\section*{Spin dephasing on one pass through a short GaAs channel}

An electron spin is carried once, at constant speed $v$, through a channel of length $L$. Its precession frequency varies from place to place. The task is to find how much phase coherence survives an average over the disorder, and how the loss depends on whether $L$ is shorter or longer than the correlation length $l$ of the disorder. Cover the text below each question marked \textbf{Predict} until you have an answer.

\subsection*{1. Premises and conventions}

The channel is a model of a short GaAs channel with four premises.

\begin{enumerate}
\item The spin is a two-level system whose quantization axis $z$ is the same everywhere. Its Hamiltonian is
\begin{equation}
H(t)=\frac{\hbar}{2}\bigl[\omega_0+\delta\omega(x(t))\bigr]\sigma_z ,
\label{eq:H}
\end{equation}
with $\sigma_z|0\rangle=|0\rangle$ and $\sigma_z|1\rangle=-|1\rangle$. The offset $\delta\omega(x)$ is the one felt by the whole electron when its centre is at $x$, so the average over its envelope is already contained in it.
\item The centre moves as $x(t)=vt$ with $v>0$, from $t=0$ to $t=T=L/v$.
\item The function $\delta\omega(x)$ does not change during the pass.
\item Over the ensemble of disorder realizations, $\delta\omega(x)$ is a Gaussian process with
\begin{equation}
\langle\delta\omega(x)\rangle=0,\qquad
\langle\delta\omega(x)\,\delta\omega(x')\rangle=s^2e^{-|x-x'|/l}.
\label{eq:cov}
\end{equation}
\end{enumerate}

Frequencies are angular, so $s$ is an rms angular frequency and a phase is frequency times time without a factor $2\pi$. Angle brackets denote the ensemble average. Every member starts in the same state, with off-diagonal density-matrix element $\rho_{01}(0)\neq0$. The ensemble coherence is
\begin{equation}
W=\frac{|\langle\rho_{01}(T)\rangle|}{|\rho_{01}(0)|}.
\label{eq:Wdef}
\end{equation}

\subsection*{2. From the Hamiltonian to a phase}

\textbf{Predict.} In one fixed realization of the disorder, does the magnitude of $\rho_{01}$ shrink during the pass?

The Hamiltonian \eqref{eq:H} is proportional to $\sigma_z$ at every time, so it commutes with itself at different times, and the evolution operator is an ordinary exponential of its time integral. State $|0\rangle$ acquires the factor $e^{-i(\omega_0T+\phi)/2}$ and state $|1\rangle$ the complex conjugate factor. Hence
\begin{equation}
\rho_{01}(T)=\rho_{01}(0)\,e^{-i\omega_0T}e^{-i\phi},\qquad
\phi=\int_0^T\delta\omega(vt)\,dt .
\label{eq:rho}
\end{equation}
Both exponentials have magnitude one, so the answer is no: a single realization rotates $\rho_{01}$ without shrinking it. The loss comes from averaging over different values of $\phi$.

Now change the variable from time to position. With $x=vt$ and $dt=dx/v$,
\begin{equation}
\phi=\frac1v\int_0^L\delta\omega(x)\,dx .
\label{eq:phi}
\end{equation}
The speed has moved out of the integral. For a given realization, doubling $v$ halves the phase, because the spin meets the same offsets and spends half as long at each of them. The factor $e^{-i\omega_0T}$ is common to all members and drops out of the magnitude in \eqref{eq:Wdef}:
\begin{equation}
W=\bigl|\langle e^{-i\phi}\rangle\bigr| .
\label{eq:Wphi}
\end{equation}

\subsection*{3. The phase is Gaussian}

\textbf{Predict.} The offsets at different places are correlated. Does that prevent their integral from having a Gaussian distribution?

Divide the channel into $N$ cells of width $\Delta=L/N$, choose a point $x_j$ in each, and form
\begin{equation}
\phi_N=\frac{\Delta}{v}\sum_{j=1}^{N}\delta\omega(x_j).
\end{equation}
By the definition of a Gaussian process, the values $\delta\omega(x_j)$ are jointly Gaussian, correlated or not, and any linear combination of jointly Gaussian variables is Gaussian. So $\phi_N$ is Gaussian with mean zero.

It remains to pass to the integral. From \eqref{eq:cov}, two points at distance $d$ satisfy
\begin{equation}
\bigl\langle[\delta\omega(x+d)-\delta\omega(x)]^2\bigr\rangle
=2s^2\bigl(1-e^{-d/l}\bigr).
\end{equation}
Within a cell, $d\le\Delta$. The rms value of an integral is at most the integral of the rms values (Minkowski's inequality), so
\begin{equation}
\sqrt{\langle(\phi_N-\phi)^2\rangle}\le
\frac{L}{v}\,s\sqrt{2\bigl(1-e^{-\Delta/l}\bigr)}\;\longrightarrow\;0
\quad(N\to\infty).
\end{equation}
For real $k$, $|e^{-ik\phi_N}-e^{-ik\phi}|\le|k|\,|\phi_N-\phi|$, so the characteristic function of $\phi_N$ converges to that of $\phi$. The variances converge too, and the limit of these Gaussian characteristic functions is again Gaussian. Correlation therefore affects the variance of $\phi$ but leaves its distribution Gaussian.

\subsection*{4. Averaging the phase factor}

Let $V=\langle\phi^2\rangle>0$ and let $P(\phi)$ be the Gaussian density with mean zero and variance $V$. Since $P$ is even, the sine part of $e^{-ik\phi}$ averages to zero. What remains is
\begin{equation}
C(k)=\int_{-\infty}^{\infty}P(\phi)\cos(k\phi)\,d\phi .
\end{equation}

\textbf{Predict.} A Gaussian density obeys $P'(\phi)=-\phi P(\phi)/V$. What differential equation for $C(k)$ follows?

Differentiate under the integral, replace $\phi P$ by $-VP'$, and integrate by parts. The boundary terms vanish because $P$ does:
\begin{align}
C'(k)&=-\int_{-\infty}^{\infty}\phi P\sin(k\phi)\,d\phi
=V\int_{-\infty}^{\infty}P'\sin(k\phi)\,d\phi \nonumber\\
&=-kV\int_{-\infty}^{\infty}P\cos(k\phi)\,d\phi=-kV\,C(k).
\end{align}
Normalization gives $C(0)=1$, so $C(k)=e^{-k^2V/2}$. Setting $k=1$,
\begin{equation}
W=e^{-V/2}.
\label{eq:WV}
\end{equation}
The problem is reduced to one number, the variance of the phase.

\subsection*{5. The variance as a double integral}

Square \eqref{eq:phi}, average, and insert \eqref{eq:cov}:
\begin{equation}
V=\frac{s^2}{v^2}\int_0^L\!dx\int_0^L\!dx'\,e^{-|x-x'|/l}.
\label{eq:double}
\end{equation}

\textbf{Predict.} The integrand depends on the separation $u=|x-x'|$ alone. With what weight does each separation occur in the square?

The integrand is symmetric under exchange of $x$ and $x'$, so the square contributes twice the triangle $x'<x$. There, put $u=x-x'$. For a fixed $u$ between $0$ and $L$, the point $x$ can lie anywhere from $u$ to $L$, an interval of length $L-u$. The weight is thus $2(L-u)$:
\begin{equation}
V=\frac{2s^2}{v^2}\int_0^L(L-u)\,e^{-u/l}\,du .
\label{eq:single}
\end{equation}

The two parts of the integral are
\begin{align}
L\int_0^Le^{-u/l}du&=Ll-Ll\,e^{-L/l},\\
\int_0^Lu\,e^{-u/l}du&=l^2-l^2e^{-L/l}-Ll\,e^{-L/l}.
\end{align}
On subtraction the terms $Ll\,e^{-L/l}$ cancel, which leaves
\begin{equation}
V=\frac{2s^2l^2}{v^2}\left(\frac Ll-1+e^{-L/l}\right).
\label{eq:V}
\end{equation}

\subsection*{6. The result}

Insert \eqref{eq:V} into \eqref{eq:WV}. The factor 2 in the variance cancels the factor $1/2$ in the Gaussian average:
\begin{equation}
\boxed{\;W=e^{-\Lambda},\qquad
\Lambda=\left(\frac{sl}{v}\right)^2
\left(\frac Ll-1+e^{-L/l}\right)\;}
\label{eq:main}
\end{equation}
This holds for every positive $L$, $l$ and $v$ under the four premises. The channel enters through $s$, $l$, $L$ and $v$; no further material parameter appears.

For the limits, define
\begin{equation}
r=\frac Ll,\qquad g(r)=r-1+e^{-r},\qquad
\Lambda=\left(\frac{sl}{v}\right)^2g(r).
\end{equation}

\subsection*{7. The short channel: no narrowing yet}

\textbf{Predict.} For $L$ much smaller than $l$, the offset hardly changes along the path. Which power of $L$ should appear in $\Lambda$?

The constant and linear terms of $g$ cancel at small $r$: $g(0)=0$, and $g'(r)=1-e^{-r}$ gives $g'(0)=0$. The second derivative is $g''(r)=e^{-r}$, and for $r>0$ it satisfies $1-r<e^{-r}<1$. Integrating this twice from zero gives
\begin{equation}
\frac{r^2}{2}-\frac{r^3}{6}<g(r)<\frac{r^2}{2}\qquad(r>0).
\label{eq:bounds}
\end{equation}
The leading term is quadratic. Multiplication by $(sl/v)^2$ removes $l$ from it:
\begin{equation}
\Lambda\simeq\Lambda_0=\frac12\left(\frac{sL}{v}\right)^2=\frac{(sT)^2}{2}
\qquad(L\ll l).
\label{eq:short}
\end{equation}

Compare this with a spin that rests at one place $x_0$ for the same time $T$. Its phase is $\delta\omega(x_0)T$, with variance $s^2T^2$, so by \eqref{eq:WV} its exponent is $(sT)^2/2$. That is $\Lambda_0$. In the limit $L/l\to0$ at fixed $T$, motion gives no protection.

To measure the protection at finite $r$, take the ratio of the two exponents. With $u=Ly$ in \eqref{eq:single},
\begin{equation}
f(r)=\frac{\Lambda}{\Lambda_0}=\frac{2g(r)}{r^2}
=2\int_0^1(1-y)\,e^{-ry}\,dy .
\label{eq:f}
\end{equation}

\textbf{Predict.} Does $f$ rise or fall as $r$ grows, and how far has it moved when $L=l$?

For each $y$ between 0 and 1 the integrand falls as $r$ grows, so $f$ falls. It starts from $f(0)=1$ and reaches $f(1)=2g(1)=2/e$. Therefore
\begin{equation}
\frac2e<\frac{\Lambda}{\Lambda_0}<1\qquad(0<L<l).
\label{eq:regime}
\end{equation}
Here $2/e$ is 0.736. This is the meaning of the unnarrowed regime in this text: for $L<l$ the moving spin keeps more than the fraction $2/e$ of the resting spin's exponent. The bounds \eqref{eq:bounds} also give $1-r/3<f(r)<1$, so the relative reduction of the exponent is less than $L/(3l)$.

\subsection*{8. The long channel: motional narrowing}

\textbf{Predict.} When $L$ is much larger than $l$, which of the three terms in $g$ survives?

For $r>0$ the exponential lies between 0 and 1, so
\begin{equation}
r-1<g(r)<r .
\label{eq:longbounds}
\end{equation}
Division by $r$ shows that $g(r)/r\to1$ as $r\to\infty$. The linear term survives:
\begin{equation}
\Lambda\simeq\Lambda_\infty=\frac{s^2lL}{v^2}\qquad(L\gg l).
\label{eq:long}
\end{equation}
The exponent now grows as $L$ instead of $L^2$. At fixed duration $T$, put $L=vT$: then $\Lambda_\infty=s^2lT/v$, and a faster spin loses less coherence in the same time. This is motional narrowing.

The upper bounds in \eqref{eq:bounds} and \eqref{eq:longbounds} show that both limiting laws overestimate $\Lambda$ at every finite $L>0$. The two laws are equal when $r^2/2=r$, that is, at $L=2l$. Below that length the quadratic law is the smaller of the two upper bounds, and so the closer one.

The length ratio $L/l$ is varied in the plot at fixed $s$, $l$ and $v$, with the exponent $\Lambda$ and its two limiting laws drawn in units of $(sl/v)^2$ on logarithmic axes. The full result follows the quadratic law in short channels and bends over to the linear law in long ones. It stays below both, and its relative distance from the closer law is greatest where they cross, at $L=2l$.

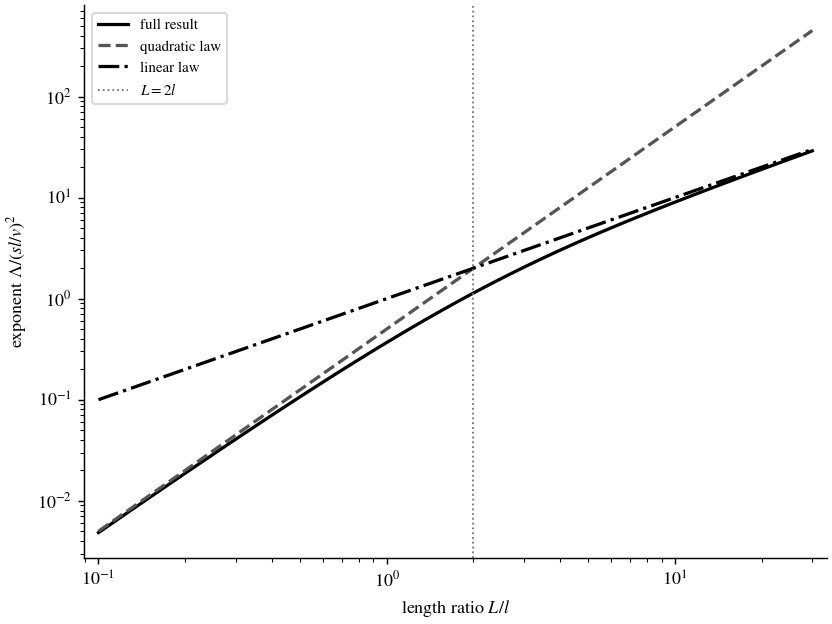

\subsection*{9. Why the power changes}

Cut the channel into two equal halves and let $\phi_1$ and $\phi_2$ be the phases collected in them.

\textbf{Predict.} If $\phi_1$ and $\phi_2$ were equal in every realization, by what factor would the variance of the whole exceed that of one half? What if they were uncorrelated?

Equal phases give $\langle(2\phi_1)^2\rangle=4\langle\phi_1^2\rangle$. Uncorrelated phases of equal variance give $2\langle\phi_1^2\rangle$. Doubling the length thus multiplies the exponent by four in the first case and by two in the second. These are the laws $L^2$ and $L$.

The correlation between the halves can be calculated. For $x$ in the first half and $x'$ in the second, $|x-x'|=x'-x$, and the double integral factorizes:
\begin{align}
\langle\phi_1\phi_2\rangle
&=\frac{s^2}{v^2}\int_0^{L/2}\!e^{x/l}dx\int_{L/2}^{L}\!e^{-x'/l}dx' \nonumber\\
&=\frac{s^2l^2}{v^2}\bigl(1-e^{-r/2}\bigr)^2 .
\end{align}
By \eqref{eq:V}, each half has variance $2(sl/v)^2g(r/2)$. The correlation coefficient is therefore
\begin{equation}
c(r)=\frac{\bigl(1-e^{-r/2}\bigr)^2}{2\,g(r/2)} .
\label{eq:corr}
\end{equation}
For $r\to0$ the numerator tends to $r^2/4$, and so does the denominator, so $c\to1$. For $r\to\infty$ the numerator tends to 1 while the denominator grows without bound, so $c\to0$. A short channel adds nearly equal phases; a long one adds nearly independent phases.

The local power of $L$ in the exponent expresses the same change:
\begin{equation}
n(r)=\frac{d\ln\Lambda}{d\ln L}=\frac{r\,g'(r)}{g(r)}
=\frac{r(1-e^{-r})}{r-1+e^{-r}} .
\label{eq:n}
\end{equation}
It tends to 2 for $r\to0$ and to 1 for $r\to\infty$. The derivative is taken at fixed $s$, $l$ and $v$.

\subsection*{10. Numerical illustration: a short GaAs channel}

Consider a model GaAs channel of length $L=$ 200 nm, crossed at $v=$ 20 m/s. The disorder has an assumed correlation length $l=$ 500 nm and an assumed rms angular frequency $s=$ 0.1 ns$^{-1}$. The numbers below are results of this model.

\textbf{Predict.} Which limiting law is closer here, and on which side of it will the coherence lie?

The length ratio is $r=$ 0.400, below one, so the channel is in the unnarrowed regime and the quadratic law is the closer one. That law overestimates the exponent, so the coherence must lie above its prediction.

The pass lasts $T=L/v=$ 10 ns. The two factors of \eqref{eq:main} are
\begin{equation}
\left(\frac{sl}{v}\right)^2=6.25,\qquad
g(r)=0.07032.
\end{equation}
Their product and the coherence are
\begin{equation}
\Lambda=0.440,\qquad W=e^{-\Lambda}=0.644.
\end{equation}

The limiting laws give, for the same inputs:

\begin{center}
\begin{tabular}{lcc}
Law & Exponent & Coherence\\
\hline
Full result \eqref{eq:main} & 0.440 & 0.644\\
Quadratic law \eqref{eq:short} & 0.500 & 0.607\\
Linear law \eqref{eq:long} & 2.50 & 0.0821
\end{tabular}
\end{center}

The ratio of the full exponent to that of a resting spin is $f(r)=$ 0.879, inside the interval \eqref{eq:regime}. The phases of the two halves have the correlation coefficient $c(r)=$ 0.877, and the local power is $n(r)=$ 1.88.

\textbf{Predict.} The coherence is to be raised to 0.9 in the same channel. How does the required speed follow?

At fixed $L$, $l$ and $s$ the exponent is proportional to $1/v^2$. Solving \eqref{eq:main} for the speed gives
\begin{equation}
v=sl\sqrt{\frac{g(r)}{\ln(1/W)}} .
\end{equation}
For the target coherence this is 40.8 m/s. The ratio $L/l$, and with it $f(r)$, is unchanged: the gain comes from the shorter time in the channel, during which the spin collects a smaller phase from the same disorder.